\section*{Junction-gate transistor with field-dependent mobility}

\textbf{Problem.} The electrons in the channel of a metal-gate field-effect transistor (MESFET) drift at the speed
\begin{equation}
v=\frac{\mu E}{1+\mu E/v_s}. \label{v}
\end{equation}
(a) Find the drain current and compare it with Shockley's constant-mobility result. (b) Find the saturation point and show that it precedes pinch-off. (c) Find the transconductance $g_m$ and the cutoff frequency $f_T$ in saturation, and their limits for large $\mu V_P/(v_sL)$. (d) Evaluate the results for a GaN device with a gate length of 500 nm.

\subsection*{Premises and conventions}

\begin{itemize}
\item The n-type channel has thickness $a$, width $Z$, permittivity $\varepsilon$ and uniform, fully ionized donor density $N$. It lies on an insulating substrate, with no fixed charge at its faces. The gate covers $0\le x\le L$, from source end to drain end.
\item Gate current and series resistances are zero. The source is at zero potential, and $V(x)$ is the channel potential, with $V(0)=0$ and $V(L)=V_D\ge0$ up to saturation.
\item The depletion and gradual-channel approximations hold: the depletion layer under the gate has a sharp edge at depth $h(x)$, and its potential follows from the one-dimensional Poisson equation normal to the gate. The remaining channel is neutral and carries drift current.
\item $E=dV/dx\ge0$ is the magnitude of the field along the channel; $I_D$ is positive into the drain; $q>0$ is the elementary charge.
\item Above the saturation voltage, the current and the depletion profile under the gate keep their values at saturation. The excess voltage drops beyond $x=L$.
\end{itemize}

\subsection*{(a) Drain current}

At depth $y$ in the depletion layer the normal field has magnitude $qN(h-y)/\varepsilon$. Its integral from $0$ to $h$ is $qNh^2/(2\varepsilon)$, which must equal the total band bending $V_{bi}-V_G+V$. With
\begin{equation}
V_P=\frac{qNa^2}{2\varepsilon},\qquad u=\frac{h}{a},
\end{equation}
this gives
\begin{equation}
u^2=\frac{V_{bi}-V_G+V}{V_P},\qquad dV=2V_Pu\,du. \label{u}
\end{equation}
Let $u_s$ and $u_d$ be the values of $u$ at the source and drain ends, with $0<u_s<1$. Then $V_D=V_P(u_d^2-u_s^2)$.

The open channel has cross-section $Za(1-u)$, so $I_D=qNZa(1-u)v$. Inserting \eqref{v} and multiplying by $1+\mu E/v_s$ gives
\begin{equation}
I_D\left(1+\frac{\mu}{v_s}\frac{dV}{dx}\right)=qN\mu Za(1-u)\frac{dV}{dx}. \label{local}
\end{equation}
In the steady state, without gate current, $I_D$ does not depend on $x$. Integration from $0$ to $L$ yields
\begin{equation}
I_D\left(L+\frac{\mu V_D}{v_s}\right)=qN\mu ZaV_P\int_{u_s}^{u_d}2u(1-u)\,du .
\end{equation}
Define
\begin{equation}
P=u_d^2-u_s^2-\tfrac23(u_d^3-u_s^3),
\end{equation}
which is the value of the integral. Therefore
\begin{equation}
\boxed{I_D=\frac{I_{\rm Shockley}}{1+\mu V_D/(v_sL)}},\qquad
I_{\rm Shockley}=\frac{qN\mu ZaV_P}{L}\,P. \label{I}
\end{equation}
The second expression is the constant-mobility current, since it is the limit $v_s\to\infty$ at fixed voltages.

\subsection*{(b) Saturation}

Introduce
\begin{equation}
\kappa=\frac{\mu V_P}{v_sL},\qquad I_1=qNv_saZ,\qquad D=1+\kappa(u_d^2-u_s^2).
\end{equation}
Equation \eqref{I} becomes $I_D=I_1\kappa P/D$. Since $\partial P/\partial u_d=2u_d(1-u_d)$ and $\partial D/\partial u_d=2\kappa u_d$,
\begin{equation}
\frac{\partial I_D}{\partial u_d}=\frac{2\kappa u_dI_1}{D}\left(1-u_d-\frac{I_D}{I_1}\right). \label{dI}
\end{equation}
The current is stationary at $u_d=u_m$, where the bracket vanishes:
\begin{equation}
\boxed{I_{D,\rm sat}=qNv_saZ(1-u_m)}. \label{sat}
\end{equation}
To find $u_m$, set $(1-u_m)D=\kappa P$ at $u_d=u_m$ and collect terms:
\begin{equation}
1-u_m=\frac{\kappa}{3}(u_m-u_s)^2(u_m+2u_s). \label{um}
\end{equation}
As $u_m$ runs from $u_s$ to $1$, the left side falls from $1-u_s>0$ to zero, while the right side rises from zero to a positive value. There is thus one root in this interval, and $u_m<1$: saturation occurs before pinch-off. The bracket in \eqref{dI} is positive below the root and negative above it, so the stationary point is a maximum.

The field confirms this end point. Solving \eqref{local} for $E$ gives
\begin{equation}
E=\frac{v_s}{\mu}\,\frac{I_D/I_1}{1-u-I_D/I_1}. \label{E}
\end{equation}
For $u_s<u_d<u_m$ the denominator is positive along the whole channel. At saturation it vanishes at the drain end, where $E\to\infty$ and $v\to v_s$. For $u_d>u_m$ it would be negative at the drain end, contrary to $E\ge0$, so \eqref{I} applies up to $u_d=u_m$.

\subsection*{(c) Transconductance and cutoff frequency}

\textbf{Transconductance.} Differentiating \eqref{um} with respect to $u_s$ gives
\begin{equation}
r\equiv\frac{du_m}{du_s}=\frac{2\kappa u_s(u_m-u_s)}{1+\kappa(u_m^2-u_s^2)}. \label{r}
\end{equation}
From \eqref{u} at the source, $du_s/dV_G=-1/(2V_Pu_s)$. With $h_s=au_s$ and the definition of $V_P$, \eqref{sat} yields
\begin{equation}
g_m=\frac{dI_{D,\rm sat}}{dV_G}=\frac{qNv_saZ}{2V_Pu_s}\,r=\frac{\varepsilon v_sZ}{h_s}\,r. \label{gm}
\end{equation}
Because $2u_s<u_m+u_s$, \eqref{r} implies $r<1$ for every finite $\kappa$.

\textbf{Gate capacitance.} At saturation $I_D/I_1=1-u_m$. Equation \eqref{E} with $dx=dV/E$ then gives
\begin{equation}
\frac{dx}{L}=\frac{2\kappa u(u_m-u)}{1-u_m}\,du .
\end{equation}
The mean reduced depth under the gate is therefore
\begin{equation}
\bar u=\frac{2\kappa}{1-u_m}\int_{u_s}^{u_m}u^2(u_m-u)\,du
=\frac{u_m^2+2u_mu_s+3u_s^2}{2(u_m+2u_s)}.
\end{equation}
Here the integral equals $(u_m-u_s)^2(u_m^2+2u_mu_s+3u_s^2)/12$, and \eqref{um} was used to eliminate $\kappa$. The donor charge in the depletion layer is $Q=qNZaL\bar u$, and the gate carries $-Q$. Hence, at fixed source and drain voltages,
\begin{equation}
C_G=-\frac{dQ}{dV_G}=\frac{\varepsilon ZL}{h_s}\,c,\qquad c=\frac{d\bar u}{du_s}, \label{C}
\end{equation}
where the chain rule, with $u_m$ depending on $u_s$, gives
\begin{equation}
c=\frac{3u_s(u_m+u_s)+\tfrac12r(u_m^2+4u_mu_s+u_s^2)}{(u_m+2u_s)^2}. \label{c}
\end{equation}

\textbf{Cutoff frequency.} Define $f_T$ by equality of the quasi-static gate current amplitude $2\pi f_TC_Gv_g$ and the controlled drain current amplitude $g_mv_g$, where $v_g$ is the gate voltage amplitude. Then
\begin{equation}
f_T=\frac{g_m}{2\pi C_G}=\frac{v_s}{2\pi L}\,\frac rc. \label{fT}
\end{equation}

\textbf{Limit $\kappa\to\infty$ at fixed $u_s$.} The left side of \eqref{um} is less than 1, so $(u_m-u_s)^2(u_m+2u_s)<3/\kappa\to0$ and $u_m\to u_s$. Eliminating $\kappa$ from \eqref{r} by means of \eqref{um} gives
\begin{equation}
r=\frac{6u_s(1-u_m)}{(u_m-u_s)(u_m+2u_s)+3(1-u_m)(u_m+u_s)}\longrightarrow1 .
\end{equation}
Equation \eqref{c} then gives $c\to\tfrac23+\tfrac13=1$. The depletion depth becomes uniform, $h\to h_s$, and
\begin{equation}
\boxed{g_m\to\frac{\varepsilon v_sZ}{h},\qquad f_T\to\frac{v_s}{2\pi L}}\qquad\left(\frac{\mu V_P}{v_sL}\to\infty\right).
\end{equation}

\subsection*{(d) GaN MESFET}

Take the $c$ axis normal to the gate. The relative permittivity along $c$ is 10.4 at 300 K (compiled value, Ioffe Institute). The model device has the assumed parameters $a=200$ nm, $V_P=7$ V, $V_{bi}=1$ V, $\mu=500\ \mathrm{cm^2/(V\,s)}$ and $v_s=200000$ m/s. The given conditions are $L=500$ nm, $Z=1$ mm and $V_G=-1$ V. The donor charge density follows from $qN=2\varepsilon V_P/a^2$.

These values give $\kappa=3.50$ and $u_s=0.535$. The root of \eqref{um} is $u_m=0.820$. Saturation therefore sets in at
\begin{equation}
V_{D,\rm sat}=V_P(u_m^2-u_s^2)=2.71\ \mathrm{V},
\end{equation}
below the pinch-off drain voltage $V_P(1-u_s^2)=5.00$ V. Equation \eqref{sat} gives $I_{D,\rm sat}=232$ mA.

With $r=0.454$ and $c=0.781$, equations \eqref{gm}, \eqref{C} and \eqref{fT} give the finite-$\kappa$ values below. The last column holds the large-$\kappa$ expressions for the same $u_s$.

\begin{center}
\begin{tabular}{lcc}
Quantity & Finite $\kappa$ & Limit \\ \hline
$g_m$ (mA/V) & 78.2 & 172 \\
$C_G$ (pF) & 0.336 & 0.431 \\
$f_T$ (GHz) & 37.0 & 63.7
\end{tabular}
\end{center}

At this $\kappa$ the model device reaches 0.454 of the limiting transconductance and 0.581 of the limiting cutoff frequency.

How large must $\kappa$ be for the limiting expressions to hold? The plot shows $g_m$ and $f_T$ in saturation, each divided by its large-$\kappa$ limit, as functions of $\kappa$ at fixed $u_s=0.535$. The cutoff frequency lies closer to its limit than the transconductance throughout, but the approach is slow: at $\kappa=100$ the transconductance has reached only 0.84 of its limit.

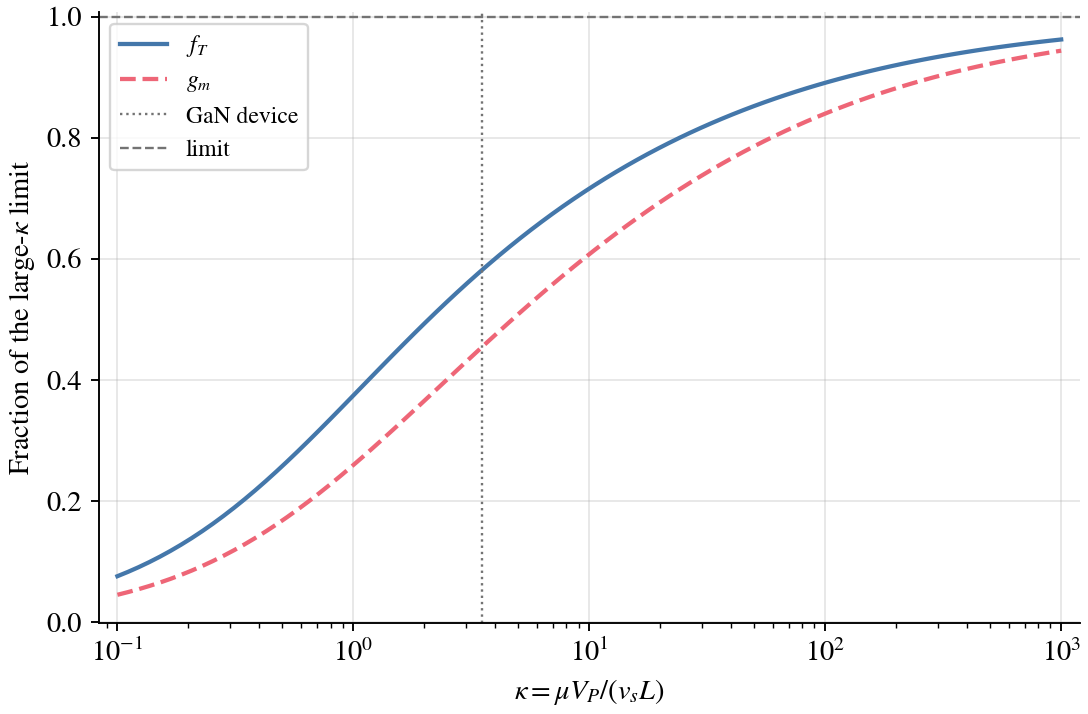

